# Lorentz-polarisation factor of powder lines

The integrated intensity of a powder line, measured per unit length of its diffraction ring, is proportional to

$$\frac{m\,|F|^2}{V^2}\;\frac{1+\cos^2 2\theta}{\sin^2\theta\,\cos\theta},$$

where $m$ is the multiplicity, $F$ the structure factor, $V$ the volume of the unit cell and $\theta$ the Bragg angle. This page derives the expression together with its prefactor and applies it to a group of overlapping lines from a model of an orthorhombic NiSi film.

## Premises and conventions

1. **Beam.** The incident beam is parallel, unpolarised and of a single wavelength $\lambda$. No polarising crystal stands between source and detector. $I_0$ is the incident photon flux per unit area normal to the beam.
2. **Scattering.** Each photon scatters at most once, and elastically. Absorption and refraction are left out.
3. **Atoms.** Atom $j$ scatters as $f_j$ free electrons placed at its centre. The factor $f_j$ depends on the length of the scattering vector and not on its direction. Thermal damping is included in $f_j$.
4. **Film.** The illuminated film volume $V_s$ consists of many crystallites. Their orientations are uniformly distributed over all rotations, and waves from different crystallites add in intensity. The results hold in the limit of crystallites that are many cells long in all three directions.
5. **Detector.** The detector surface is normal to the scattered ray at a distance $R$ from the film, and $R$ is much larger than the illuminated region. It collects the full profile of the line across the ring.

The wave vectors before and after scattering are $\mathbf k$ and $\mathbf k'$, both of length $k=2\pi/\lambda$. The scattering vector is $\mathbf Q=\mathbf k'-\mathbf k$. The angle between $\mathbf k$ and $\mathbf k'$ is $\psi$, so that

$$Q=2k\sin(\psi/2). \tag{1}$$

Reciprocal lattice vectors $\mathbf G$ include the factor $2\pi$, so $G=2\pi/d$ for the spacing $d$ belonging to the indices $hkl$. The Bragg angle is defined by $G=2k\sin\theta$, and a line therefore lies at $\psi=2\theta$. The structure factor is

$$F(\mathbf Q)=\sum_j f_j\,e^{i\mathbf Q\cdot\mathbf r_j},$$

summed over the atoms of one cell. The multiplicity $m$ counts all vectors $\mathbf G$ of the family, with $\mathbf G$ and $-\mathbf G$ counted separately.

## Step 1: polarisation

A free electron driven by a field along the unit vector $\boldsymbol\epsilon$ radiates as a dipole along $\boldsymbol\epsilon$. In the direction $\mathbf n'=\mathbf k'/k$ the far field is proportional to the part of $\boldsymbol\epsilon$ normal to $\mathbf n'$. The squared length of that part is $1-(\mathbf n'\cdot\boldsymbol\epsilon)^2$. The cross section of the electron is thus

$$\frac{d\sigma}{d\Omega}=r_e^2\left[1-(\mathbf n'\cdot\boldsymbol\epsilon)^2\right],\qquad r_e=\frac{e^2}{4\pi\varepsilon_0 m_e c^2}.$$

Put the beam along $z$ and write

$$\boldsymbol\epsilon=(\cos\chi,\sin\chi,0),\qquad \mathbf n'=(\sin\psi\cos\varphi,\ \sin\psi\sin\varphi,\ \cos\psi).$$

Then $\mathbf n'\cdot\boldsymbol\epsilon=\sin\psi\cos(\chi-\varphi)$. In an unpolarised beam all angles $\chi$ have equal weight, and the mean of $\cos^2(\chi-\varphi)$ is $1/2$. The polarisation factor is therefore

$$p(\psi)=1-\tfrac12\sin^2\psi=\frac{1+\cos^2\psi}{2}. \tag{2}$$

It does not depend on the azimuth $\varphi$, so it has the same value all along a ring.

## Step 2: one crystallite

Take a crystallite with $N_1\times N_2\times N_3=N_c$ cells along the cell edges $\mathbf a_1,\mathbf a_2,\mathbf a_3$. By premises 2 and 3 the amplitudes of its atoms add with the phases $\mathbf Q\cdot\mathbf r$, which gives

$$\frac{d\sigma}{d\Omega}=r_e^2\,p(\psi)\,|F(\mathbf Q)|^2\,|S(\mathbf Q)|^2. \tag{3}$$

The lattice sum $S$ is a product of three geometric series. With $\phi_i=\mathbf Q\cdot\mathbf a_i$ its square is

$$|S|^2=\prod_{i=1}^{3}\frac{\sin^2(N_i\phi_i/2)}{\sin^2(\phi_i/2)}.$$

**Weight of a peak.** Each factor equals $\left|\sum_{n=0}^{N_i-1}e^{in\phi_i}\right|^2$. When this square is multiplied out and integrated over one period, the $N_i$ terms with equal indices give $2\pi$ each and all others give zero. Hence

$$\int_{-\pi}^{\pi}\frac{\sin^2(N_i\phi/2)}{\sin^2(\phi/2)}\,d\phi=2\pi N_i.$$

The change of variables from $\mathbf Q$ to the phases has the Jacobian $d\phi_1\,d\phi_2\,d\phi_3=V\,d^3Q$, since $V=|\mathbf a_1\cdot(\mathbf a_2\times\mathbf a_3)|$. The integral of $|S|^2$ over one period cell of reciprocal space around a vector $\mathbf G$ is then

$$\int|S|^2\,d^3Q=\frac{(2\pi)^3N_c}{V}. \tag{4}$$

**Position of the weight.** Choose any $\delta$ between 0 and $\pi$. For $\delta\le|\phi|\le\pi$ each factor is at most $1/\sin^2(\delta/2)$, so this range contributes at most $2\pi/\sin^2(\delta/2)$ to the integral. The bound does not grow with $N_i$, while the whole integral is $2\pi N_i$. The share of the weight outside $|\phi|<\delta$ thus tends to zero as $N_i$ grows. For a bounded function $g$ that is continuous at the reciprocal lattice points, and a bounded region whose boundary contains none of them, it follows that

$$\frac1{N_c}\int g(\mathbf Q)\,|S(\mathbf Q)|^2\,d^3Q\;\longrightarrow\;\frac{(2\pi)^3}{V}\sum_{\mathbf G}g(\mathbf G), \tag{5}$$

where the sum runs over the points $\mathbf G$ inside the region.

## Step 3: averaging over orientations and crossing the ring

The detector element has length $d\ell$ along the ring and extends across it in $\psi$. An azimuth interval $d\varphi$ corresponds to $d\ell=R\sin\psi\,d\varphi$. The solid angle is therefore

$$d\Omega=\sin\psi\,d\psi\,d\varphi=\frac{d\psi\,d\ell}{R}. \tag{6}$$

The factor $\sin\psi$ has cancelled because the length is measured on the ring itself.

Let $J$ be the number of photons per unit time and unit ring length, integrated across the line. For crystallites with $N_c$ cells each, their number is $V_s/(N_cV)$. Equations (3) and (6) give

$$J=\frac{I_0r_e^2}{R}\,\frac{V_s}{N_cV}\int d\psi\;p(\psi)\,\big\langle|F|^2|S|^2\big\rangle, \tag{7}$$

where the angle brackets denote the mean over orientations.

Now describe the scattering vector in the axes of the crystallite and call it $\mathbf q$. Its length is fixed by $\psi$ through equation (1). Its direction is uniformly distributed over the sphere, because the rotations are. The mean is thus an integral over directions with the weight $d\Omega_q/(4\pi)$. From equation (1),

$$dq=k\cos(\psi/2)\,d\psi,$$

and the volume element in reciprocal space is $d^3q=q^2\,dq\,d\Omega_q$. Together they give

$$d\psi\,\frac{d\Omega_q}{4\pi}=\frac{d^3q}{4\pi q^2\,k\cos(\psi/2)}. \tag{8}$$

Scanning across the ring and averaging over orientations thus sweep $\mathbf q$ through a spherical shell in reciprocal space. Equation (7) becomes

$$J=\frac{I_0r_e^2}{R}\,\frac{V_s}{N_cV}\int_{\text{shell}}\frac{p\,|F(\mathbf q)|^2\,|S(\mathbf q)|^2}{4\pi q^2\,k\cos(\psi/2)}\,d^3q. \tag{9}$$

For $0<\theta<\pi/2$ the factor beside $|S|^2$ is smooth near the reciprocal lattice points of the line, so equation (5) applies.

## Step 4: the powder line

Let the shell enclose the $m$ vectors of one family. They have the same length $G$ and, by definition of the family, the same $|F|$. Equation (5) turns equation (9) into

$$J=\frac{I_0r_e^2}{R}\,\frac{V_s}{V}\,\frac{(2\pi)^3}{V}\,\frac{m|F|^2\,p(2\theta)}{4\pi G^2\,k\cos\theta}.$$

The cell number $N_c$ has dropped out, so crystallites of different sizes contribute in proportion to their volumes. Insert $G=2k\sin\theta$ and $k=2\pi/\lambda$:

$$\frac{(2\pi)^3}{4\pi G^2k\cos\theta}=\frac{(2\pi)^3}{16\pi k^3\sin^2\theta\cos\theta}=\frac{\lambda^3}{16\pi\sin^2\theta\cos\theta}.$$

With $p(2\theta)$ from equation (2) the result is

$$\boxed{J=\frac{I_0r_e^2\lambda^3V_s}{32\pi R}\;\frac{m|F|^2}{V^2}\;\frac{1+\cos^22\theta}{\sin^2\theta\cos\theta}} \tag{10}$$

At fixed $I_0$, $\lambda$, $V_s$ and $R$ this is the stated proportionality. The angular function is the Lorentz-polarisation factor

$$L(\theta)=\frac{1+\cos^22\theta}{\sin^2\theta\cos\theta}.$$

Its parts have separate origins:

- $1+\cos^22\theta$ comes from the dipole pattern of the electrons, averaged over the incident polarisation.
- $1/\sin^2\theta$ comes from $1/G^2$. The end points of $\mathbf G$ from all crystallites are spread over a sphere of area $4\pi G^2$.
- $1/\cos\theta$ comes from $dq/d\psi$. It converts an interval of scattering-vector length into an interval of angle.

## Consequences for using the factor

**Whole ring or unit length.** The ring has the circumference $2\pi R\sin2\theta$. Multiplying equation (10) by it gives the rate for the whole ring,

$$J_{\text{ring}}=\frac{I_0r_e^2\lambda^3V_s}{8}\,\frac{m|F|^2}{V^2}\,\frac{1+\cos^22\theta}{\sin\theta}.$$

The two angular functions differ by a factor proportional to $\sin2\theta$. A slit of fixed length along the ring calls for equation (10), and a sum around the complete ring calls for $J_{\text{ring}}$.

**Illuminated volume.** Equation (10) contains $V_s$. If the film stays at one angle to the beam during the exposure, $V_s$ is the same for all lines and cancels from their ratios. In a symmetric reflection scan, the beam meets the surface at the angle $\theta$. If a beam of cross-section $A_0$ then falls entirely on a film of thickness $t$, it illuminates $V_s=A_0t/\sin\theta$. In that arrangement the angular dependence of $J$ is $L(\theta)/\sin\theta$.

The factor $L(\theta)$ falls steeply to a minimum near $2\theta=$ 98° and then rises again towards backscattering, while the function for the whole ring, $(1+\cos^22\theta)/\sin\theta$, rises only weakly there. Both are plotted with $L(\theta)/\sin\theta$ for the symmetric scan, without their constant prefactors and at fixed $m|F|^2/V^2$. The symmetric scan strengthens the low-angle lines further, and its curve approaches $L(\theta)$ at large angles.

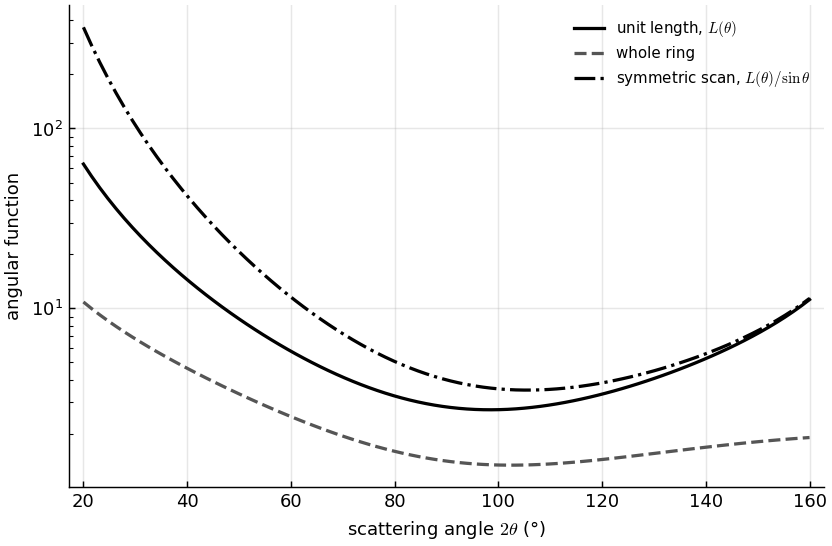

**Overlapping lines.** If the shell in equation (9) encloses several families, the sum in equation (5) runs over all their vectors. The result is

$$J_{\text{group}}=\frac{I_0r_e^2\lambda^3V_s}{32\pi RV^2}\sum_j m_j|F_j|^2L(\theta_j). \tag{11}$$

The sum contains squares of structure factors and no products of different ones. Lines that overlap on the detector therefore add in intensity, each with its own multiplicity and its own angle. Instrumental broadening that redistributes counts across the ring without losing any leaves the area $J_{\text{group}}$ unchanged, provided the integration window contains the whole group.

## Numerical illustration: three overlapping lines of a model NiSi film

The film is modelled as a random powder with an orthorhombic cell. All cell data and scattering factors below are assumed, so the results belong to the model.

**Cell.** The assumed edges are $a=$ 5.2 Å, $b=$ 3.3 Å and $c=$ 5.6 Å, which give $V=$ 96.1 Å³. Four Ni and four Si atoms occupy sites of the type

$$(x,\tfrac14,z),\quad(\tfrac12-x,\tfrac34,\tfrac12+z),\quad(-x,\tfrac34,-z),\quad(\tfrac12+x,\tfrac14,\tfrac12-z),$$

in fractions of the edges. This arrangement is part of the assumed model, with these parameters:

| Atom | assumed $x$ | assumed $z$ | assumed $f$ |
|---|---|---|---|
| Ni | 0.01 | 0.19 | 20 |
| Si | 0.18 | 0.58 | 9 |

The factors $f$ are taken as constant over the narrow angular range of the group.

**Structure factors.** The third site is the inverse of the first, and the fourth is the inverse of the second up to whole cell edges. Each pair of exponentials therefore combines to a cosine:

$$F_{hkl}=\sum_{\text{Ni, Si}}2f\left[\cos2\pi\left(hx+\tfrac k4+lz\right)+\cos2\pi\left(h(\tfrac12-x)+\tfrac{3k}4+l(\tfrac12+z)\right)\right].$$

**Multiplicities.** The map $(x,y,z)\to(\tfrac12-x,\tfrac12+y,\tfrac12+z)$ sends the set of sites to itself, up to whole cell edges. A translation changes the phase of $F$ and leaves $|F|$ as it is, so $|F|$ is unchanged when $h$ changes sign. The map $y\to\tfrac12-y$ also preserves the sites and gives the same result for $k$. Inversion then gives it for $l$. Three nonzero indices thus yield $m=8$, and two nonzero indices yield $m=4$.

**Angles.** For an orthorhombic cell the Bragg condition reads

$$\sin\theta=\frac\lambda2\sqrt{\frac{h^2}{a^2}+\frac{k^2}{b^2}+\frac{l^2}{c^2}}.$$

The wavelength is 1.54 Å.

**Exposure.** A film patch of area 10 mm² and thickness 20 nm lies entirely in the beam at a fixed angle. The incident flux is 10⁹ photons per second and mm², and the detector distance is $R=$ 200 mm. The illuminated volume is the product of area and thickness. The instrument gives each line an assumed full width at half maximum of 1.5° in $2\theta$. This exceeds both gaps between neighbouring lines, which are 1.43° and 0.35°.

Equation (10) gives for the separate lines:

| $hkl$ | $m$ | $2\theta$ (°) | $\lvert F\rvert$ | $L(\theta)$ | $J$ (photons s⁻¹ mm⁻¹) | share of group (%) |
|---|---|---|---|---|---|---|
| 112 | 8 | 45.89 | 67.6 | 10.6 | 12.1 | 33.7 |
| 211 | 8 | 47.32 | 84.9 | 9.89 | 17.8 | 49.6 |
| 202 | 4 | 47.67 | 70.2 | 9.73 | 5.98 | 16.7 |

By equation (11) the three lines together deliver 35.9 photons per second and per millimetre of ring length. The 211 line contributes the largest part. Weighting by $m|F|^2$ alone would assign the 112 line 32.1% of the area. The Lorentz-polarisation factor raises its share to 33.7%, because $L$ is larger at the angle of 112 than at the angles of the other two lines.